Where does the factor 1/(1 − s/2) in the wall sensitivity of F-atom density come from?

QUESTION

I am matching two SF6 etchers whose walls are covered with aluminium fluoride. The two coatings differ in the probability s that an F atom striking the wall is lost there. I want to know how far the F density n moves when s moves and everything else is held fixed. The formula I was given is

d ln n / d ln s = −[kw/(kw + kp)] / (1 − s/2),

with kw = [s/(1 − s/2)] · (v/4)(A/V).

Here kp is the pumping rate, kw the wall loss rate (both per atom and per unit time), v the mean thermal speed of the atoms, A the wall area and V the chamber volume. If wall loss were proportional to s, I would get −kw/(kw + kp) and no further factor. Why is the factor there? I would like to see two derivations that do not rest on the same argument, and what each of them assumes.

ANSWER

The factor is there because kw grows faster than s. A wall that absorbs more sends fewer atoms back, so at a given density near the wall a larger share of the atoms is on its way in. The first derivation finds this from fluxes. The second finds it from the lifetimes of single atoms and never differentiates a formula for kw.

Conventions: 0 < s ≤ 1, G is the number of F atoms produced per unit volume and time, and N = nV is the number of F atoms in the chamber. The state is steady, and G, kp, v, A and V do not change with s.

FIRST DERIVATION: FLUXES AND A RATE BALANCE

Step 1. Split the gas at the wall into two groups.

Let n₁ be the density of atoms moving toward the wall and n₂ the density of those moving away, both taken right at the wall. The density is uniform, so

n₁ + n₂ = n.

Let each group have the velocity distribution of one half of a Maxwellian at the gas temperature T. For atoms of mass m, the mean velocity component along the wall normal within such a half is

∫₀^∞ w exp(−mw²/2kT) dw / ∫₀^∞ exp(−mw²/2kT) dw = √(2kT/πm),

where k is Boltzmann's constant. The mean speed is v = √(8kT/πm), so this component is v/2.

Step 2. Apply the wall condition.

The arriving flux is J = n₁v/2. A fraction 1 − s of it returns, so n₂v/2 = (1 − s)J, which means n₂ = (1 − s)n₁. Then

n = n₁ + (1 − s)n₁ = (2 − s)n₁,

n₁ = n/(2 − s),

J = nv/[2(2 − s)] = (nv/4)/(1 − s/2).

For s → 0 this is the flux nv/4 of a full Maxwellian. For s = 1 it is nv/2, because then all atoms at the wall are arriving.

Step 3. Form the loss rate.

The wall removes sJA atoms per unit time. Dividing by the number nV of atoms present gives

kw = sJA/(nV) = [s/(1 − s/2)] · (v/4)(A/V).

Step 4. Balance and differentiate.

Production equals loss:

G = (kp + kw)n, so ln n = ln G − ln(kp + kw).

With G and kp fixed,

d ln n / d ln s = −[kw/(kw + kp)] · d ln kw / d ln s.

From ln kw = ln s − ln(1 − s/2) + constant,

d ln kw / d ln s = 1 + (s/2)/(1 − s/2) = 1/(1 − s/2).

Inserting this gives

d ln n / d ln s = −[kw/(kw + kp)] / (1 − s/2).

The first factor is the share of all losses that occurs at the wall. The second is the relative growth of kw per relative growth of s.

SECOND DERIVATION: THE LIFETIMES THAT A STICKIER WALL CUTS SHORT

This route follows single atoms. Let S = GV be the number of atoms produced per unit time, and τ the mean time a new atom spends in the chamber before the wall or the pump removes it. Little's law for a steady state says that the number present equals the rate of entry times the mean stay:

N = Sτ.

Step 1. How long does a reflected atom live on?

Let τr be the mean remaining life of an atom that has just left the wall. It differs from τ, and the relation follows from an atom created right next to the wall.

Such an atom has equal odds of moving away from the wall or toward it. If it moves away, it is in the position of a reflected atom and has the mean life τr. If it moves toward the wall, it strikes at once, survives with probability 1 − s, and then has the mean life τr. Let the mean life of a new atom be the same wherever it is created. Then the average over the two cases is τ:

τ = ½τr + ½(1 − s)τr = (1 − s/2)τr,

τr = τ/(1 − s/2).

Step 2. Compare two chambers.

Let the second chamber have a loss probability s′ > s and the same production. Give each new atom the same history in both chambers until a strike occurs at which the second wall absorbs it and the first reflects it. This can be arranged by drawing one random number between 0 and 1 per strike: the first wall absorbs if the number is below s, the second if it is below s′. The histories then part with probability s′ − s at each strike.

Let H′ be the number of strikes per unit time in the second chamber. Histories part (s′ − s)H′ times per unit time. After each parting, the atom in the first chamber lives on for a mean time τr, while its partner is gone. Little's law applied to these surviving atoms gives the difference in number:

N − N′ = (s′ − s) H′ τr.

Dividing by s′ − s and letting s′ → s, with H the strike rate at s, gives

dN/ds = −Hτr.

Step 3. Turn this into a relative change.

Multiply by s/N and use N = Sτ:

d ln N / d ln s = −sHτr/(Sτ) = −(sH/S) / (1 − s/2).

The ratio sH/S is the fraction of produced atoms that end at the wall. By the meaning of the two rates, the wall removes kwN and the pump kpN atoms per unit time, so this fraction is kw/(kw + kp). The volume is fixed, so d ln N = d ln n, and

d ln n / d ln s = −[kw/(kw + kp)] / (1 − s/2).

Step 4. Recover kw itself.

The explicit form of kw has not been used in this route, and it now follows. The balance S = (kp + kw)N gives d ln N = −[kw/(kw + kp)] d ln kw. Comparison with the result of step 3 yields

d ln kw / ds = 1/[s(1 − s/2)],

which integrates to kw = C s/(1 − s/2). For s → 0 the gas at the wall is a full Maxwellian with strike flux nv/4, so kw → s·(v/4)(A/V). This fixes C = (v/4)(A/V) and reproduces the loss rate in your question.

A CASE THAT CAN BE COUNTED BY HAND

Take two parallel plates a distance L apart, no pumping and no collisions in the gas. Every atom has the same speed component u along the normal, and creation is equally likely at every depth and in both directions.

A full crossing takes L/u. The first, partial crossing takes L/(2u) on average: from depth x the two directions need x/u and (L − x)/u, whose mean does not depend on x. The mean number of strikes up to and including the fatal one is 1/s. A new atom therefore makes one partial crossing and on average 1/s − 1 full ones:

τ = (L/u)(1/s − ½).

A reflected atom starts with a full crossing, so τr = (L/u)(1/s). The ratio is τ/τr = 1 − s/2, as in step 1 of the second derivation. The term s/2 is the half crossing that a new atom is spared.

With u = v/2, the mean normal component from the first derivation, and A/V = 2/L for the two plates, 1/τ equals [s/(1 − s/2)] · (v/4)(A/V). Both routes thus meet in this case.

WHAT EACH ROUTE ASSUMES

Both routes:

- The state is steady, and G, kp, v, A and V are the same before and after the change in s. If production also responds to the wall, ln n = ln G − ln(kp + kw) adds a term d ln G / d ln s to the result.
- Each atom is lost at a rate that does not depend on how many others are present. Recombination of two F atoms in the gas is left out.
- One value of s holds for the whole area A, and pumping and the wall are the sole losses.

The flux route:

- The density is uniform up to the wall. This is the kinetic limit: no density drop from diffusion stands between the bulk and the wall.
- Arriving and leaving atoms each fill half of a Maxwellian at one common temperature. The value v/2 for both groups rests on this.

The lifetime route:

- A new atom has the same mean life wherever it is created. This takes the place of uniform density.
- Next to the wall, the mean remaining life depends on whether the atom moves toward the wall or away from it, and on nothing else about its velocity. New atoms have equal odds for the two directions.
- The Maxwellian enters in step 4 alone, through the limit s → 0 that fixes C. The sensitivity written with the wall-loss fraction sH/S does not need it.

NUMBERS FOR A MODEL ETCHER

Take a cylindrical model chamber of radius 25 cm and height 15 cm, with F atoms of mass 18.998 amu at 350 K. The pumping rate is assumed to be 10 s⁻¹, and all values of s below are assumed too, so the results belong to this model and not to a measured aluminium fluoride surface.

The mean speed is v = 625 m/s, and (v/4)(A/V) = 3330 s⁻¹. For three wall conditions:

s = 0.002: kw = 6.67 s⁻¹, wall share of losses 0.400, d ln n/d ln s = −0.400
s = 0.02: kw = 67.3 s⁻¹, wall share of losses 0.871, d ln n/d ln s = −0.879
s = 0.2: kw = 740 s⁻¹, wall share of losses 0.987, d ln n/d ln s = −1.10

In the last line the density changes by a larger relative amount than s does. A loss rate proportional to s could not give this, since the wall share never exceeds 1. The condition for it follows from kw/(kw + kp) > 1 − s/2, which rearranges to

kp < (v/4)(A/V) · s²/[2(1 − s/2)²].

At s = 0.2 the right-hand side is 82.2 s⁻¹, above the assumed pumping rate. At s = 0.02 it is 0.680 s⁻¹, below it.

The sensitivity keeps rising with s after the wall share of losses has levelled off just below 1. Both are plotted for the model chamber at 350 K with kp held at 10 s⁻¹, the sensitivity with its sign reversed, as −d ln n/d ln s. It passes 1 at s = 0.075 and comes close to 2 at s = 1, where the factor 1/(1 − s/2) equals 2.

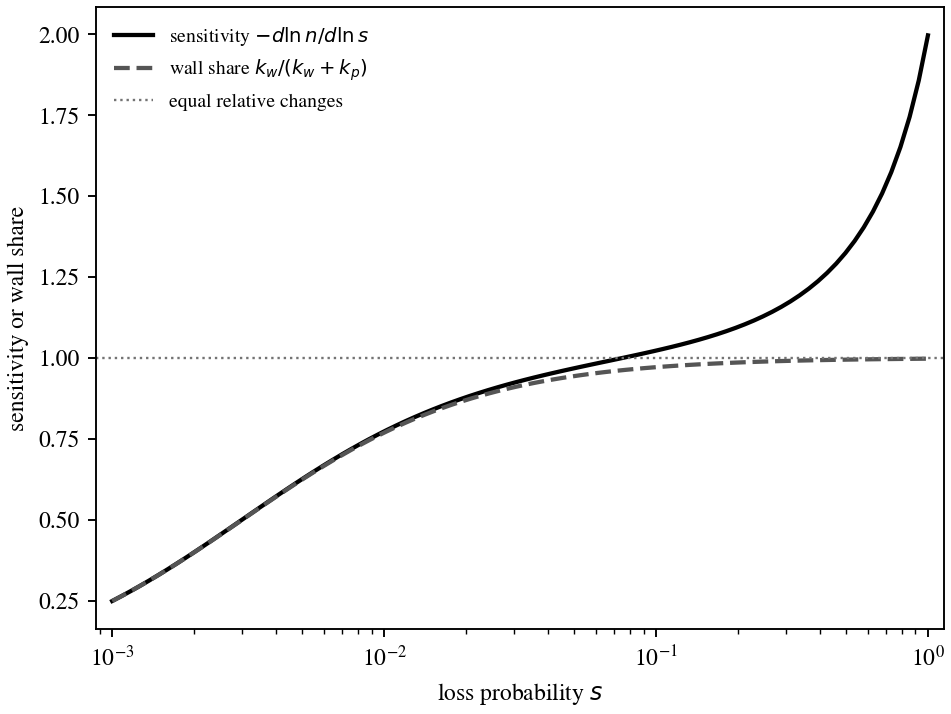

For your matching problem, let chamber A have s = 0.02 and chamber B s = 0.03. The step is finite, so use the balance itself and not the slope:

n(B)/n(A) = [kp + kw(A)]/[kp + kw(B)] = 0.694.

At equal production, chamber B thus holds 30.6 percent less atomic fluorine. Since n is proportional to G at fixed loss rates, equal densities require the production in B to be 1.44 times that in A.